Appendix. Hydrogen coverage and growth rate of a silicon surface fed by silane: two derivations

A.1 Quantities and result

A silicon film grows from silane, SiH₄, on a surface with N adsorption sites per unit area. The coverage θ is the number of hydrogen atoms on the surface divided by the number of sites, so a fraction 1 − θ of the sites is bare. The flux F is the number of silane molecules that strike unit area in unit time, and s is the probability that a molecule striking a fully bare surface reacts there. The film contains n_Si silicon atoms per unit volume, and R is its growth rate, measured as thickness per unit time along the surface normal.

Adsorption needs two bare sites, and the sites are occupied at random. Silane is therefore taken up at the rate F s (1 − θ)² per unit area. Each molecule taken up adds one silicon atom to the film and four hydrogen atoms to the surface. Hydrogen leaves at the rate k_d N θ per unit area. This rate counts atoms, so if the hydrogen leaves as H₂, the number of molecules leaving is half as large. No hydrogen is buried in the film. The new surface has as many sites per unit area as the surface it replaces.

Two dimensionless quantities carry the result:

a = 4 F s/(k_d N),  S = √(1 + 4a).  (1)

Here a compares the hydrogen supply to a bare surface with the hydrogen loss from a full one. With F, s, k_d and N positive, a > 0 and S > 1. The steady coverage and growth rate are

θ_s = [1 + 2a − √(1 + 4a)]/(2a) = (S − 1)/(S + 1),  (2)

R = k_d N θ_s/(4 n_Si).  (3)

The two forms in (2) agree because 4a = S² − 1. The numerator of the first form is then (S − 1)²/2 and its denominator is (S − 1)(S + 1)/2.

Since θ_s < 1 at every finite a, and θ_s → 1 as a → ∞, the growth rate has the ceiling

R_max = k_d N/(4 n_Si).  (4)

A.2 First derivation: the coverage as a function of time

This route follows the hydrogen on the whole surface from an arbitrary starting coverage and finds where it settles.

Unit area holds Nθ hydrogen atoms. Uptake of silane adds 4 F s (1 − θ)² atoms per unit time, and k_d N θ atoms leave. Hence

N dθ/dt = 4 F s (1 − θ)² − k_d N θ.  (5)

Division by k_d N and use of the scaled time τ = k_d t give

dθ/dτ = a(1 − θ)² − θ = aθ² − (1 + 2a)θ + a.  (6)

The discriminant of the quadratic is (1 + 2a)² − 4a² = 1 + 4a = S². Its zeros are therefore

θ₋ = (1 + 2a − S)/(2a),  θ₊ = (1 + 2a + S)/(2a).  (7)

They satisfy

θ₋ θ₊ = 1,  θ₊ + θ₋ = 2 + 1/a,  θ₊ − θ₋ = S/a.  (8)

Both zeros are positive and they differ. Since their product is 1, one lies below 1 and the other above: 0 < θ₋ < 1 < θ₊. The rate equation becomes

dθ/dτ = a(θ − θ₋)(θ − θ₊).  (9)

Now introduce the ratio

q = (θ − θ₋)/(θ − θ₊).  (10)

Differentiation of (10) gives

dq/dτ = [(θ₋ − θ₊)/(θ − θ₊)²] dθ/dτ.  (11)

Insertion of (9) cancels one factor θ − θ₊ and leaves

dq/dτ = −a(θ₊ − θ₋) q = −S q.  (12)

The nonlinear equation has thus become a linear one. With q₀ the value of q at the starting coverage θ₀,

q(τ) = q₀ exp(−Sτ),  q₀ = (θ₀ − θ₋)/(θ₀ − θ₊).  (13)

Solving (10) for θ gives the coverage at every later time:

θ(τ) = (θ₋ − q θ₊)/(1 − q).  (14)

The denominator has to stay clear of zero. For 0 ≤ θ₀ ≤ 1,

1 − q₀ = (θ₊ − θ₋)/(θ₊ − θ₀) > 0,  (15)

so q₀ < 1. If q₀ is positive, q decreases from q₀ towards zero; if q₀ is negative, q rises towards zero; if q₀ = 0, q stays there. In each case q < 1 throughout, and (14) holds at all τ ≥ 0.

As τ → ∞, q → 0 and θ → θ₋. Every physical starting coverage leads to the same limit, which is θ_s in (2). The other zero, θ₊, exceeds 1 and is not approached.

For a surface that is bare at the start, θ₀ = 0 and q₀ = θ₋/θ₊ = θ₋². Equation (14) then reads

θ(t) = θ_s [1 − exp(−S k_d t)]/[1 − θ_s² exp(−S k_d t)].  (16)

Setting θ(t) = θ_s/2 gives exp(−S k_d t) = 1/(2 − θ_s²). The time to reach half the steady coverage is thus

t_½ = ln(2 − θ_s²)/(S k_d).  (17)

The growth rate follows from the silicon count. The film gains n_Si R silicon atoms per unit area and time, and this equals the silane uptake:

n_Si R = F s (1 − θ)².  (18)

At the steady coverage the right side of (5) vanishes, so F s (1 − θ_s)² = k_d N θ_s/4. Insertion in (18) gives (3), and θ_s → 1 gives the ceiling (4).

A.3 Second derivation: the cycle of a single site

This route takes a surface already in steady growth and follows one site through alternate filled and bare periods. No differential equation for the coverage is used.

As the film grows, sites are covered and new ones take their place. A site's label passes to the site that replaces it, together with its hydrogen atom or its vacancy. Each label then has an unbroken history. A hydrogen atom stays with its label until it leaves the surface.

Consider first a filled period. An atom has the constant probability k_d per unit time of leaving, so the length t of the period has the probability density k_d exp(−k_d t). Its mean is

t_f = ∫₀^∞ t k_d exp(−k_d t) dt = 1/k_d.  (19)

Consider next a bare period. Let v be the bare fraction of the surface, constant in steady growth. Silane delivers 4 F s v² hydrogen atoms per unit area and time. They are shared evenly among the N v bare sites on that area, so a given bare site is filled with the probability per unit time

w = 4 F s v²/(N v) = a k_d v.  (20)

This probability is constant in time because v is. The mean bare period is therefore

t_b = 1/w = 1/(a k_d v).  (21)

The successive cycles of a site are taken to be independent and alike in their statistics. By the renewal-reward theorem, which requires a finite mean cycle length, the long-time fraction of time a site spends bare is the mean bare period divided by the mean cycle. All sites are statistically equivalent, so this fraction is also the bare fraction of the surface:

v = t_b/(t_f + t_b).  (22)

The length of the bare period depends on v through (21), and v depends on the length of the bare period through (22). Both conditions must hold together. Let x = k_d t_b be the ratio of the mean bare period to the mean filled period. Then

v = x/(1 + x),  x = 1/(a v).  (23)

Elimination of v gives x = (1 + x)/(a x), or

a x² − x − 1 = 0.  (24)

The product of the two roots is −1/a, which is negative, so one root is positive and one is negative. A ratio of times is positive, and therefore

x = (1 + S)/(2a) = 2/(S − 1).  (25)

The last step uses 2a = (S − 1)(S + 1)/2. The coverage is the filled fraction of the cycle:

θ_s = t_f/(t_f + t_b) = 1/(1 + x) = (S − 1)/(S + 1).  (26)

This is (2).

The growth rate follows by counting cycles. Each site takes up one hydrogen atom per cycle, so unit area takes up N/(t_f + t_b) atoms per unit time. One silicon atom arrives with every four hydrogen atoms. Hence

R = N/[4 n_Si (t_f + t_b)].  (27)

Since 1/(t_f + t_b) = k_d θ_s by (19) and (26), this is (3).

Equation (27) also shows the origin of the ceiling. A larger silane flux shortens the bare period and leaves the filled period unchanged. As t_b → 0, the cycle length tends to 1/k_d and R tends to k_d N/(4 n_Si).

A.4 What each route assumes

Both routes use the following premises.

– The flux F is uniform over the surface and constant in time.
– Uptake follows F s (1 − θ)², with s independent of coverage. This contains the random arrangement of filled and bare sites.
– All four hydrogen atoms of a molecule reach the surface sites before any further uptake is counted, and all hydrogen leaves from those sites.
– The mean loss rate per hydrogen atom is k_d at every steady coverage.
– N and n_Si are constant, and no hydrogen enters the film.
– Silane is the sole source of silicon and hydrogen, and no silicon leaves the surface.

The first route adds that the area contains so many sites that θ can be treated as a smooth function of time without fluctuations. It also needs the loss law k_d N θ at every instant, including the transient. It does not assume a steady state: equations (13) to (15) show that one is reached from every starting coverage between 0 and 1. Nor does it require an atom to remain on one site, since (5) contains the total amount of hydrogen alone. Hydrogen may move between sites as long as the arrangement stays random.

The second route assumes that steady growth exists, with a constant bare fraction. It also assumes that atoms stay with their site labels, that bare sites share the arriving hydrogen evenly, and that the cycles of a site are independent. In return, it needs less about the loss process. Equations (22) to (27) contain the filled period through its mean t_f, so the steady result holds for any distribution of filled periods with the mean 1/k_d. The exponential density in (19) is one such distribution.

The routes therefore differ in what they establish. The first proves the approach to the steady coverage and gives its duration. The second gives the steady coverage for a wider class of loss processes.

A.5 Dependence on pressure and on the rate constants

Equation (2) gives the response of the growth rate to the silane supply. From S² = 1 + 4a, dS/da = 2/S, and from (2), dθ_s/dS = 2/(S + 1)². Hence

d ln θ_s/d ln a = a · [(S + 1)/(S − 1)] · [2/(S + 1)²] · (2/S) = 4a/[S(S² − 1)] = 1/S.  (28)

At fixed temperature and fixed s, k_d, N and n_Si, F is proportional to the silane pressure P, and so is a. The reaction order in silane pressure is therefore

m = d ln R/d ln P = 1/S.  (29)

The order tends to 1 as a → 0 and to 0 as a → ∞. Inserting S = 1/m in (2) turns a measured order into a coverage:

θ_s = (1 − m)/(1 + m).  (30)

At fixed F, s, N and n_Si, a is proportional to 1/k_d, and R is proportional to k_d θ_s. Thus

d ln R/d ln k_d = 1 − 1/S.  (31)

The sensitivities to supply and to hydrogen loss add up to 1. They are equal at S = 2, where a = 3/4 and θ_s = 1/3.

A.6 Evaluation for a model surface

Take pure silane at 530 °C and 50 Pa, with gas and surface at the same temperature. For an ideal gas with a Maxwell velocity distribution, the flux onto the surface is

F = P/√(2π m_s k_B T),  (32)

where m_s = 32.12 amu is the mass of a silane molecule and T is the absolute temperature. This gives F = 8.20 × 10¹⁹ cm⁻² s⁻¹.

The surface is a model with assumed parameters: s = 10⁻⁵, k_d = 1.5 s⁻¹, N = 10¹⁵ cm⁻² and n_Si = 5 × 10²² cm⁻³. The values below are results of this model.

Equation (1) gives a = 2.19 and S = 3.12. The steady coverage is θ_s = 0.515, and the growth rate is R = 0.0386 nm/s, below the ceiling R_max = 0.0750 nm/s. The order in silane pressure is m = 0.320.

In the cycle picture, a site is filled for a mean time of 0.667 s and bare for a mean time of 0.628 s. Starting from a bare surface, half the steady coverage is reached after 0.118 s.

With the temperature and the model parameters unchanged, three pressures give:

P = 5 Pa: θ_s = 0.156, R = 0.0117 nm/s, m = 0.730.
P = 50 Pa: θ_s = 0.515, R = 0.0386 nm/s, m = 0.320.
P = 500 Pa: θ_s = 0.808, R = 0.0606 nm/s, m = 0.106.

From the lowest to the highest of these pressures, the silane flux grows by a factor of 100 and the growth rate by a factor of 5.18. The difference comes from the bare fraction, which falls from 0.844 to 0.192 and enters the uptake as its square.

The silane pressure P is varied in the plot of the growth rate R, with the temperature held at 530 °C and the model parameters at s = 10⁻⁵, k_d = 1.5 s⁻¹, N = 10¹⁵ cm⁻² and n_Si = 5 × 10²² cm⁻³. At low pressure R lies close to the bare-surface limit F s/n_Si, which is proportional to P; at high pressure it bends away and approaches the ceiling R_max from below. The two limits cross at a = 1, here at P = 22.9 Pa, and around this pressure R lies well below both.

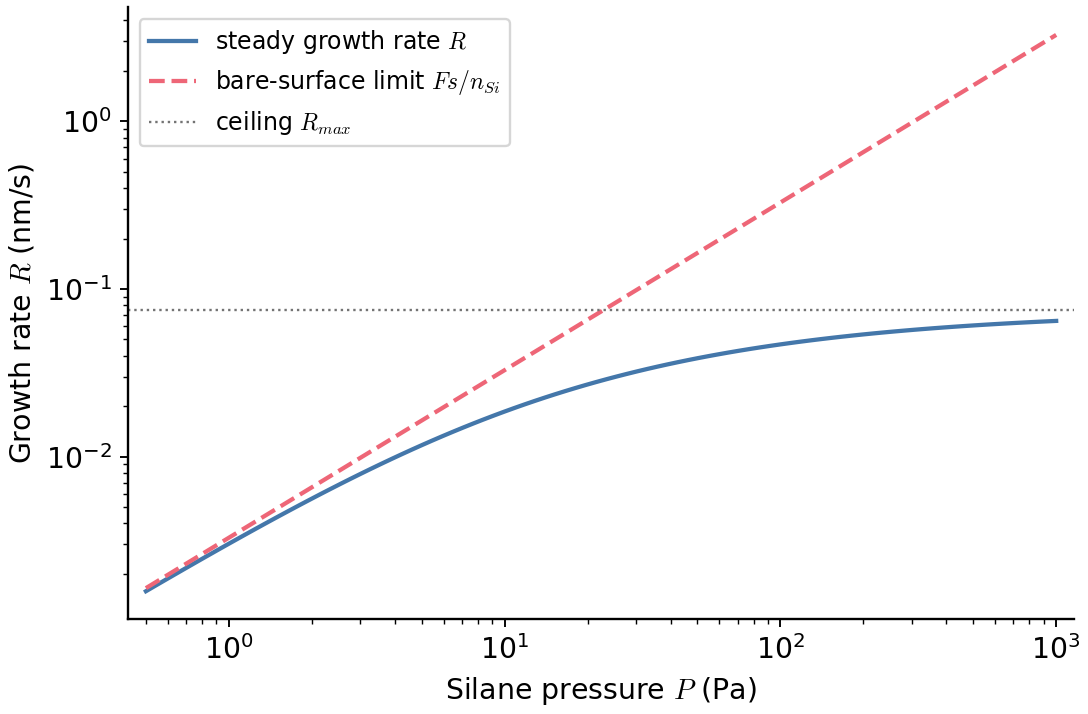

